\section*{Surface concentration and diffusivity from the corners of a fin}

A flat surface and a fin doped in the same anneal take up amounts of dopant that are not in the ratio of their surface areas. The difference comes from the corners, and it allows the surface concentration and the diffusivity to be inferred separately.

\subsection*{Model and data}

A germanium fin occupies $0<x<W$, $y>0$, where $y$ is the depth below its top face, and is uniform along its length. It initially contains no arsenic. From time zero a source holds the top face and both sidewalls at a concentration $C_s$, and the arsenic concentration $C$ obeys
\begin{equation}
\frac{\partial C}{\partial t}=D\left(\frac{\partial^2C}{\partial x^2}+\frac{\partial^2C}{\partial y^2}\right).
\label{eq:diff}
\end{equation}
Constant $C_s$ and $D$ are assumptions of the model, and the values inferred below are the model's. A flat germanium half-space is doped under the same conditions.

Two doses are recorded: the dose $Q$ per unit area of the flat surface, and the dose $N$ per unit length of fin, counted from the top down to a depth $H$. The counted part of the cross-section has an exposed perimeter $P=H+W+H$. The following data were made for this exercise and rounded.

\begin{center}
\begin{tabular}{ll}
anneal time $t$ & $400$ s\\
fin width $W$ & $60$ nm\\
counted depth $H$ & $50$ nm\\
flat dose $Q$ & $3.39 \times 10^{13}\ \mathrm{cm^{-2}}$\\
fin dose $N$ & $4.65 \times 10^{8}\ \mathrm{cm^{-1}}$
\end{tabular}
\end{center}

The doses have relative standard uncertainties $s_Q=0.5\,\%$ and $s_N=0.5\,\%$. The perimeter $P=160$ nm has a standard uncertainty of $1$ nm, or $s_P=0.625\,\%$. These three errors are independent, and $t$ is taken as free of error. The task is to find $C_s$, $D$ and their uncertainties.

\subsection*{Step 1: the flat surface}

\textbf{Predict.} Can $Q$ by itself determine both unknowns?

With $L=2\sqrt{Dt}$, the profile below a flat face is $C_s\operatorname{erfc}(y/L)$. Integration over depth gives
\begin{equation}
Q=C_s\ell,\qquad \ell=\frac{L}{\sqrt\pi}=2\sqrt{\frac{Dt}{\pi}}.
\label{eq:flat}
\end{equation}
The flat dose fixes the product $C_s\sqrt D$. A flat dose at another time yields the same product, so a different kind of datum is needed.

\subsection*{Step 2: the right-angled corner}

\textbf{Predict.} Does a corner hold more or less arsenic than the sum of two flat profiles, and how does the difference grow with time?

Consider the quadrant $x>0$, $y>0$. The product $\operatorname{erf}(x/L)\operatorname{erf}(y/L)$ solves Eq.~\eqref{eq:diff}, because each factor solves the one-dimensional equation. It vanishes on both faces and tends to 1 in the interior as $t\to0$. Hence $C=C_s[1-\operatorname{erf}(x/L)\operatorname{erf}(y/L)]$, or
\begin{equation}
\frac{C}{C_s}=\operatorname{erfc}\frac xL+\operatorname{erfc}\frac yL-\operatorname{erfc}\frac xL\,\operatorname{erfc}\frac yL .
\end{equation}
The first two terms are the flat profiles. The third, integrated over the quadrant, changes the dose per unit length by
\begin{equation}
-C_s\ell^2=-\frac4\pi\,C_sDt .
\label{eq:corner}
\end{equation}
The corner holds less, and its deficit grows as $t$, whereas $Q$ grows as $\sqrt t$. The deficit measures $C_sD$, the second combination we need.

\subsection*{Step 3: the inversion}

\textbf{Predict.} The ratio $N/Q$ is a length. By how much does it fall short of $P$?

The fin has two corners. We treat them as independent and as lying within the counted depth; Step 6 bounds the resulting error. Then
\begin{equation}
N=PQ-2C_s\ell^2=Q\,(P-2\ell).
\label{eq:fin}
\end{equation}
Each corner shortens the effective perimeter by $\ell$. Together with Eq.~\eqref{eq:flat} this gives
\begin{equation}
\ell=\frac{1}{2}\left(P-\frac NQ\right),\qquad C_s=\frac Q\ell,\qquad D=\frac{\pi\ell^2}{4t}.
\label{eq:inv}
\end{equation}
A positive $\ell$ requires $N<PQ$. The data give $N/Q=137.2$ nm, so $\ell=11.4$ nm and
\begin{equation}
C_s=2.97 \times 10^{19}\ \mathrm{cm^{-3}},\qquad D=2.56 \times 10^{-15}\ \mathrm{cm^2/s}.
\end{equation}

\subsection*{Step 4: how the errors carry through}

\textbf{Predict.} The corners remove $14.3\,\%$ of the planar estimate $PQ$. Will $D$ be known as precisely as the doses?

Write the relative errors of the data as $q=\delta Q/Q$, $n=\delta N/N$ and $p=\delta P/P$, and define the amplification factor
\begin{equation}
A=\frac{N}{PQ-N}=\frac{P}{2\ell}-1 .
\end{equation}
To first order, Eq.~\eqref{eq:inv} gives $\delta\ell=\frac{1}{2}[Pp-(N/Q)(n-q)]$. Divide by $\ell$, and use $\delta D/D=2\delta\ell/\ell$ and $\delta C_s/C_s=q-\delta\ell/\ell$:
\begin{align}
\frac{\delta D}{D}&=2\left[Aq-An+(A+1)p\right],\label{eq:dD}\\
\frac{\delta C_s}{C_s}&=-(A-1)q+An-(A+1)p .\label{eq:dC}
\end{align}
For independent errors the cross terms average to zero. The relative variances and the relative covariance $K$ of the two results are therefore
\begin{align}
s_D^2&=4\left[A^{2}(s_Q^2+s_N^2)+(A+1)^{2}s_P^2\right],\\
s_C^2&=(A-1)^{2}s_Q^2+A^{2}s_N^2+(A+1)^{2}s_P^2,\\
K&=-2\left[A(A-1)s_Q^2+A^{2}s_N^2+(A+1)^{2}s_P^2\right].
\end{align}
Here $A=6.01$, which gives $s_D=12\,\%$ and $s_C=5.9\,\%$. The subtraction in Eq.~\eqref{eq:inv} has amplified the errors of the data.

The correlation coefficient is $K/(s_Cs_D)=-0.997$, so an overestimate of $D$ tends to come with an underestimate of $C_s$. Adding half of Eq.~\eqref{eq:dD} to Eq.~\eqref{eq:dC} leaves just $q$: the product $C_s\sqrt D$ keeps the uncertainty $s_Q$, as Step 1 requires.

\textbf{Predict.} What happens if both doses share one wrong calibration factor? What happens if the anneal time is cut to a quarter?

A common factor cancels in $N/Q$. It leaves $D$ unchanged and multiplies $C_s$ by that factor. A quarter of the time halves $\ell$ and doubles $A+1$. With the same $s_Q$, $s_N$ and $s_P$, the uncertainty $s_D$ more than doubles, to $25\,\%$.

\subsection*{Step 5: an error in the angle}

\textbf{Predict.} If the corners are slightly blunter than a right angle, is the inferred $D$ too large or too small?

Let $g$ be the corner angle in radians, measured inside the semiconductor, with $0<g<2\pi$. The heat-content theorem of van den Berg and Srisatkunarajah applies to a straight wedge with constant $D$, zero initial concentration and both faces at $C_s$. It states that the corner changes the planar dose per unit length by $-c(g)\,C_sDt$, where
\begin{equation}
c(g)=\int_0^\infty\frac{4\sinh[(\pi-g)u]}{\sinh(\pi u)\cosh(gu)}\,du .
\end{equation}
The counted region is understood to end on cuts perpendicular to the faces, far from the corner compared with $L$. For $g=\pi/2$ the integrand is $2/\cosh^2(\pi u/2)$, so $c=4/\pi$, in agreement with Eq.~\eqref{eq:corner}. For $g>\pi$ the integrand is negative: the bottom corner of a rectangular trench has $c(3\pi/2)=-0.602$ and adds to the dose.

With two corners of angle $g$, Eq.~\eqref{eq:fin} becomes $P-N/Q=c(g)\sqrt{\pi Dt}$. At fixed $P$, $N$ and $Q$, therefore, $D\propto c^{-2}$. Differentiation under the integral gives
\begin{equation}
c'(g)=-4\int_0^\infty\frac{u\coth(\pi u)}{\cosh^2(gu)}\,du .
\end{equation}
At the right angle, the substitution $v=\tanh(\pi u/2)$ yields
\begin{equation}
c'(\pi/2)=-\frac{8}{\pi^2}\int_0^1\left(v+\frac1v\right)\operatorname{artanh}v\,dv=-1-\frac4{\pi^2}.
\end{equation}
To first order in $\delta g=g-\pi/2$, the correction to be applied to $D$ is
\begin{equation}
\frac{\delta D}{D}=-\frac{2\delta c}{c}=\left(\frac{\pi}{2}+\frac{2}{\pi}\right)\delta g .
\end{equation}
Blunter corners make the right-angle estimate too small: $D$ must be raised by $3.9\,\%$ per degree of excess in both angles.

\subsection*{Step 6: checking the independence of the corners}

\textbf{Predict.} The inferred $L$ is $20.2$ nm. Do the finite $W$ and $H$ spoil Eq.~\eqref{eq:fin} at the precision of the data?

For the right-angled fin, $C=C_s[1-X\operatorname{erf}(y/L)]$, where the method of images gives the factor that vanishes on both sidewalls:
\begin{equation}
X=1-\sum_{k=0}^\infty(-1)^k\left[\operatorname{erfc}\frac{kW+x}{L}+\operatorname{erfc}\frac{(k+1)W-x}{L}\right].
\end{equation}
Define $\operatorname{ierfc}z=\int_z^\infty\operatorname{erfc}z'\,dz'=e^{-z^2}/\sqrt\pi-z\operatorname{erfc}z$. Integration over the counted region gives
\begin{align}
N_{\mathrm{full}}&=C_s\left[WH-(W-2\ell+a)(H-\ell+b)\right],\\
a&=4L\sum_{k=1}^\infty(-1)^{k+1}\operatorname{ierfc}\frac{kW}{L},\qquad b=L\operatorname{ierfc}\frac HL .
\end{align}
Setting $a=b=0$ recovers the $N$ of Eq.~\eqref{eq:fin}, so
\begin{equation}
N-N_{\mathrm{full}}=C_s\left[a(H-\ell+b)+b(W-2\ell)\right].
\end{equation}
The series alternates with decreasing terms, so $0<a<4L\operatorname{ierfc}(W/L)$. Also $H-\ell+b=\int_0^H\operatorname{erf}(y/L)\,dy$ lies between 0 and $H$. Since $W>2\ell$ here,
\begin{equation}
0<N-N_{\mathrm{full}}<C_sL\left[4H\operatorname{ierfc}\frac WL+W\operatorname{ierfc}\frac HL\right].
\end{equation}
At the inferred parameters this bound is $0.0076\,\%$ of $N$, less than a tenth of $s_N$. By Eq.~\eqref{eq:dD} it corresponds to a change of $0.092\,\%$ in $D$, so Eq.~\eqref{eq:fin} is adequate for these data.

The plot below shows the effective perimeter $N/Q$ against $L$ for $W=60$ nm and $H=50$ nm, from Eq.~\eqref{eq:fin} and from $N_{\mathrm{full}}$. Independent corners give a straight line that falls from the planar estimate $P$ and meets the value from the data, $137.2$ nm, at $L=20.2$ nm. There the two curves are indistinguishable; the full result drops visibly below the line only when $L$ becomes comparable with $W$ and $H$.

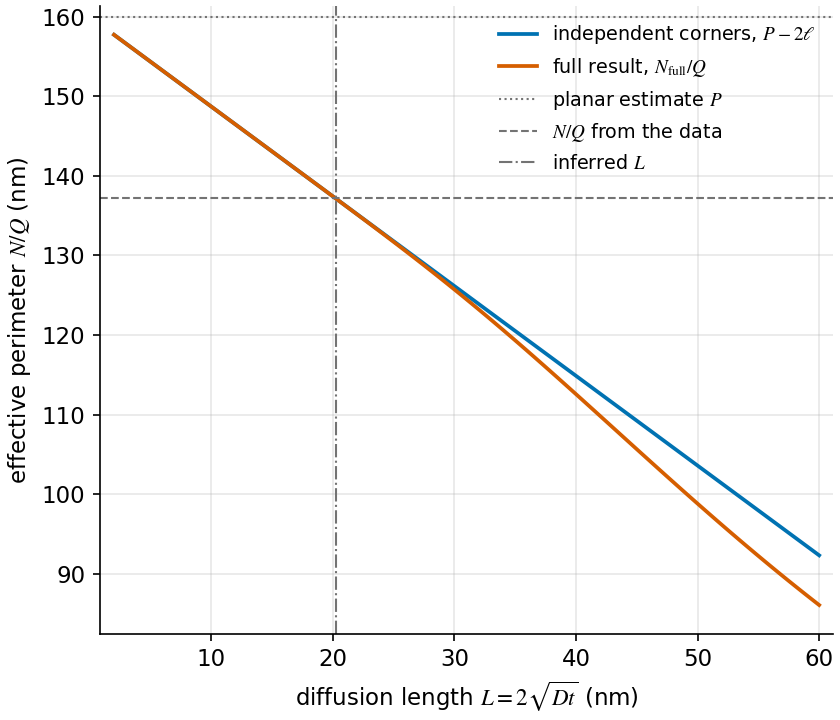

For right-angled corners, the model's parameters are thus $C_s=3.0 \times 10^{19}\ \mathrm{cm^{-3}}$ and $D=2.6 \times 10^{-15}\ \mathrm{cm^2/s}$, with relative standard uncertainties of $5.9\,\%$ and $12\,\%$.